# Oxygen flux for a notch-free gate overetch

## Problem

Parallel polysilicon lines with vertical walls stand on a gate oxide. The spaces between them have width $w$. During the overetch in HBr/O$_2$ the floor of each space is bare gate oxide, and some of the ions entering the space are deflected onto the feet of the two walls. An oxide film on the walls protects the silicon.

(a) Find the mean ion flux on the foot bands.
(b) Set up the balance of the protective oxide.
(c) Derive the smallest ratio of oxygen flux to ion flux that keeps the feet protected for an overetch of any duration.
(d) Extend the condition to uneven bombardment.
(e) Find the weaker condition for an overetch of given duration.
(f) Evaluate the results for spaces of 100 nm.

## Conventions and premises

All fluxes are numbers of particles per unit area and time.

- $\Gamma_\mathrm{ion}$ is the ion flux through the horizontal opening of the space.
- $\Gamma_\mathrm{O}$ is the flux of oxygen atoms arriving at the wall within the foot band, per unit wall area. It is a local flux, not the flux above the wafer, and it is the same everywhere on the two bands.
- $f$ is the fraction of the entering ions that strikes the two foot bands together. Each band reaches from the gate oxide to height $b$.
- $Y_\mathrm{ox}$ is the number of SiO$_2$ formula units removed per ion striking a band.
- $s$ is the probability that an arriving oxygen atom is built into SiO$_2$ on the band.
- $N$ is the number of SiO$_2$ formula units per unit wall area.

The derivation rests on these premises:

1. The fluxes, $f$, $Y_\mathrm{ox}$ and $s$ are constant in time, and $Y_\mathrm{ox}$ and $s$ do not depend on $N$ or on position in the band.
2. An ion removes oxide at its first impact on a band only. There is no other loss of oxide, and removed oxide does not return to the bands.
3. The silicon of newly formed oxide comes from silicon-bearing etch products in the gas. They supply enough silicon for oxygen to set the growth rate.
4. The overetch begins with a uniform film, $N=N_0>0$. Silicon under a film with $N>0$ is not etched; where $N$ reaches zero, the silicon is attacked and a notch begins.

By premise 3, replacing lost oxide takes no silicon from the line. By premise 4, a notch-free overetch is therefore one in which $N$ stays positive everywhere on the bands.

## Solution

### (a) Mean ion flux on the bands

Take a length $\ell$ along the lines. The opening has area $w\ell$, so the number of ions entering per unit time is
$$\Gamma_\mathrm{ion}\,w\,\ell .$$
Of these, the fraction $f$ strikes the foot bands:
$$f\,\Gamma_\mathrm{ion}\,w\,\ell .$$
There are two bands, each of area $b\ell$, with total area $2b\ell$. The mean ion flux on them is
$$\bar\jmath=\frac{f\,\Gamma_\mathrm{ion}\,w\,\ell}{2b\,\ell}=\frac{f\,w}{2b}\,\Gamma_\mathrm{ion}. \tag{1}$$
The length $\ell$ cancels.

### (b) Balance of the oxide

Let $j$ be the ion flux at a chosen point of a band.

**Gain.** Oxygen atoms are built in at the rate $s\Gamma_\mathrm{O}$ per unit area. One formula unit of SiO$_2$ takes two of them, so the film gains $s\Gamma_\mathrm{O}/2$ formula units per unit area and time.

**Loss.** The ions remove $Y_\mathrm{ox}\,j$ formula units per unit area and time.

While $N>0$, the balance is
$$\frac{dN}{dt}=\frac{s\,\Gamma_\mathrm{O}}{2}-Y_\mathrm{ox}\,j. \tag{2}$$
The right-hand side is constant in time, so integration from the start of the overetch gives
$$N(t)=N_0+\left(\frac{s\,\Gamma_\mathrm{O}}{2}-Y_\mathrm{ox}\,j\right)t. \tag{3}$$

### (c) Condition for an overetch of any duration

Two cases follow from (3).

- If the bracket is zero or positive, then $N(t)\ge N_0>0$ at all later times, and the point stays protected.
- If the bracket is negative, $N$ falls linearly and reaches zero at the finite time
$$t_\mathrm{b}=\frac{N_0}{Y_\mathrm{ox}\,j-s\,\Gamma_\mathrm{O}/2}. \tag{4}$$

Protection for any duration is thus equivalent to
$$s\,\Gamma_\mathrm{O}\ge 2\,Y_\mathrm{ox}\,j \tag{5}$$
at every point of the bands.

Let the bombardment first be uniform over both bands, so that $j=\bar\jmath$ everywhere. Inserting (1) in (5) gives
$$s\,\Gamma_\mathrm{O}\ge 2\,Y_\mathrm{ox}\,\frac{f\,w}{2b}\,\Gamma_\mathrm{ion}
=\frac{f\,w\,Y_\mathrm{ox}}{b}\,\Gamma_\mathrm{ion}.$$
Division by the positive quantity $s\,\Gamma_\mathrm{ion}$ yields
$$\boxed{\frac{\Gamma_\mathrm{O}}{\Gamma_\mathrm{ion}}\ \ge\ R\equiv\frac{f\,w\,Y_\mathrm{ox}}{b\,s}} \tag{6}$$

The factor 2 for the oxygen atoms in SiO$_2$ cancels the factor 2 for the two walls.

**Check by counting atoms.** Per length $\ell$, both bands together take up $2b\ell\,s\,\Gamma_\mathrm{O}$ oxygen atoms per unit time. The ions remove $f\,\Gamma_\mathrm{ion}w\ell\,Y_\mathrm{ox}$ formula units, which carry away $2f\,\Gamma_\mathrm{ion}w\ell\,Y_\mathrm{ox}$ oxygen atoms. Equating the two numbers gives $\Gamma_\mathrm{O}/\Gamma_\mathrm{ion}=f\,w\,Y_\mathrm{ox}/(b\,s)$, in agreement with (6).

**Check of dimensions.** The quantities $f$, $Y_\mathrm{ox}$, $s$ and $w/b$ are pure numbers, as is the ratio of the fluxes.

### (d) Uneven bombardment

Let the ion flux vary with height or differ between the walls. Its mean over both bands is still (1), because that result follows from the number of ions alone. Call the largest local flux $j_\mathrm{max}$ and define the peaking factor
$$\kappa=\frac{j_\mathrm{max}}{\bar\jmath}.$$
A largest value cannot lie below the mean, so $\kappa\ge1$.

Condition (5) holds at every point if and only if it holds where $j=j_\mathrm{max}=\kappa\,\bar\jmath$. Hence
$$\frac{\Gamma_\mathrm{O}}{\Gamma_\mathrm{ion}}\ge\kappa R. \tag{7}$$

Since $\kappa\ge1$, condition (6) is necessary for every distribution of the ions over the bands. It is also sufficient when the distribution is uniform.

Two cases show how $\kappa$ is found.

*Flux falling linearly with height.* On both walls let $j(z)=j_\mathrm{max}(1-z/b)$, with $z$ measured upward from the gate oxide. Conservation of the ions requires
$$2\int_0^b j_\mathrm{max}\left(1-\frac{z}{b}\right)dz=j_\mathrm{max}\,b=f\,w\,\Gamma_\mathrm{ion}.$$
Thus $j_\mathrm{max}=f\,w\,\Gamma_\mathrm{ion}/b=2\bar\jmath$, and $\kappa=2$.

*All deflected ions on one wall.* If they cover its band uniformly, the struck area is $b\ell$ instead of $2b\ell$. The flux there is $f\,w\,\Gamma_\mathrm{ion}/b=2\bar\jmath$, so again $\kappa=2$.

### (e) Overetch of given duration

For an overetch of duration $T$, the initial film may be consumed, provided that it does not reach zero before the end. At the most heavily struck point, (3) then requires
$$N_0+\left(\frac{s\,\Gamma_\mathrm{O}}{2}-Y_\mathrm{ox}\,\kappa\,\bar\jmath\right)T\ge0 .$$
Insert (1), multiply by $2/(s\,\Gamma_\mathrm{ion}T)$ and solve for the flux ratio:
$$\frac{\Gamma_\mathrm{O}}{\Gamma_\mathrm{ion}}\ \ge\ \kappa R-\frac{2N_0}{s\,\Gamma_\mathrm{ion}\,T}. \tag{8}$$

With equality, the film at that point vanishes just at the end of the overetch. If the right-hand side is zero or negative, the initial film lasts through the overetch without any oxygen. As $T\to\infty$, the last term vanishes and (8) becomes (7).

### (f) Numerical illustration

Consider a model of polysilicon lines with spaces of $w=$ 100 nm in HBr/O$_2$. The ion flux is $\Gamma_\mathrm{ion}=$ 5 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$ and the overetch lasts $T=$ 60 s.

The following parameters are assumed:

| Assumed quantity | Value |
|---|---|
| fraction of ions striking the bands, $f$ | 0.15 |
| height of each band, $b$ | 10 nm |
| oxide yield, $Y_\mathrm{ox}$ | 0.03 |
| sticking probability, $s$ | 0.1 |
| initial oxide thickness, $d_0$ | 1 nm |
| density of SiO$_2$ formula units, $n_\mathrm{ox}$ | 2 × 10²² $\mathrm{cm^{-3}}$ |

**Ion flux on the bands.** For uniform bombardment, (1) gives
$\bar\jmath=$ 3.75 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$.

**Oxygen for any duration.** From (6), the threshold ratio is
$R=$ 0.450.
The local flux of oxygen atoms on the foot bands must therefore be at least
$\Gamma_\mathrm{O}=R\,\Gamma_\mathrm{ion}=$ 2.25 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$.
If the ion flux instead falls linearly to zero at the top of the bands, $\kappa=2$ and the required ratio is 0.900.

**Half the threshold flux.** The initial film contains $N_0=n_\mathrm{ox}d_0=$ 2.00 × 10¹⁵ $\mathrm{cm^{-2}}$ formula units. For uniform bombardment and $\Gamma_\mathrm{O}=R\,\Gamma_\mathrm{ion}/2$, (4) gives a breach after
$t_\mathrm{b}=$ 35.6 s.
This is shorter than the overetch, so a notch begins before its end.

**Oxygen for the given duration.** For uniform bombardment, (8) with $\kappa=1$ requires
$\Gamma_\mathrm{O}/\Gamma_\mathrm{ion}\ge$ 0.317.
This lies below $R$, because the initial film covers part of the loss, and above $R/2$, in agreement with the breach just found.

The required flux ratio rises steeply with the overetch duration at first, then levels off towards $R$ for uniform bombardment and towards $2R$ for $\kappa=2$. The curves show the right-hand side of (8) against $T$, with $w=$ 100 nm, $\Gamma_\mathrm{ion}=$ 5 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$ and the assumed parameters of the table held fixed.

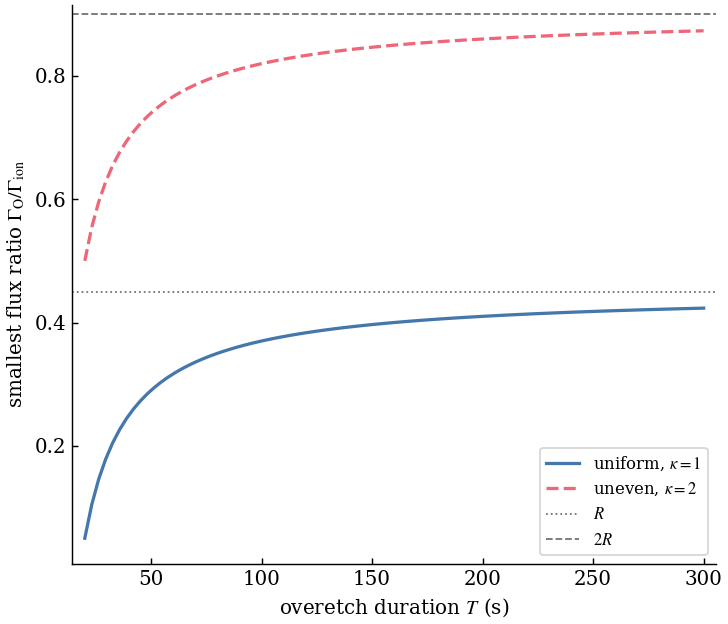

**Answer for the model:** a local oxygen flux on the foot bands of at least 0.450 times the ion flux through the opening of the space keeps uniformly bombarded feet free of notches for an overetch of any duration.